# Which layer does the electron end up in?

An in-plane electric field $F$ drives one electron from left to right through $k=0$. The model has one electron subband (InAs layer) and one hole subband (GaSb layer), with a constant coupling and rough, InAs/GaSb-like parameters. The motion is calculated without scattering.

**1. At $-k_0$ the electron's state splits between the bands. Which part changes layer?**

The part that stays in the lower band. Follow the grey curve in (a): its gentle outer flank is hole-like, and its steep inner bowl is electron-like. Staying on this curve therefore moves the electron from GaSb to InAs. The part that jumps to the black curve continues on a shallow, hole-like band and remains in GaSb.

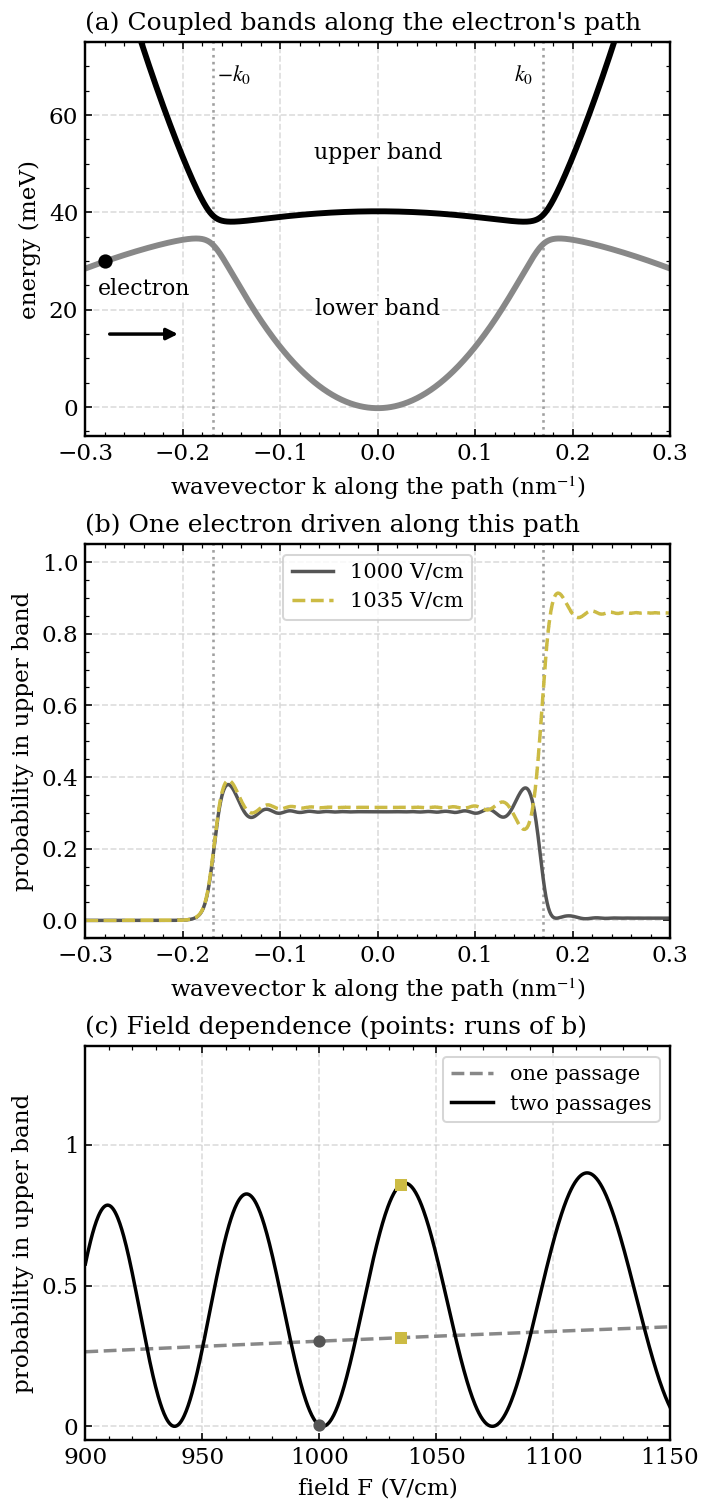

**2. Can the second passage be explained by adding probabilities?**

No. Let $P$ be the height of the plateau in (b). There are two routes into the final upper band: jump then stay, or stay then jump. Each has probability $P(1-P)$, so their sum is $2P(1-P)\approx0.42$ for either field. The two curves end far from this value, on opposite sides of it.

The amplitudes must be added instead. They are equal in size, so they can cancel completely or give up to $4P(1-P)$. Beyond $k_0$ the steep band is the upper one, so the dashed run leaves the electron mostly in InAs, while the solid run returns it almost entirely to GaSb.

**3. Why is a field change of 3.5% enough to switch the layer?**

Between the crossings, the two parts gain a relative phase

$$\varphi=\frac{1}{eF}\int_{-k_0}^{k_0}(E_\text{upper}-E_\text{lower})\,dk ,$$

where $e$ is the elementary charge. The integral is the area enclosed between the bands in (a). The separation is about 40 meV at the centre and falls off nearly parabolically, so its mean is about 27 meV. Over a width of 0.34 nm⁻¹ this gives roughly 9 meV/nm.

At 1000 V/cm, $eF=0.10$ meV/nm and $\varphi\approx90$ rad. Raising the field to 1035 V/cm removes about 3 rad, or half a turn. That exchanges cancellation for reinforcement, while $P$ hardly moves.

**4. Suppose scattering scrambles this phase but leaves the band populations alone. What happens to the solid curve in (c), and where first?**

With the phase fully lost, the oscillation collapses onto $2P(1-P)$. Using the dashed line for $P$, this is a smooth rise from about 0.39 to 0.46 across the panel.

With partial loss, the fringes on the left suffer most, because the time between passages, $2\hbar k_0/(eF)$, is longer at low field. It is 2.2 ps at 1000 V/cm, against a scattering time of about 1.7 ps for a mobility of 10⁵ cm²/Vs. Even in such a clean sample, the switch between layers would be blurred.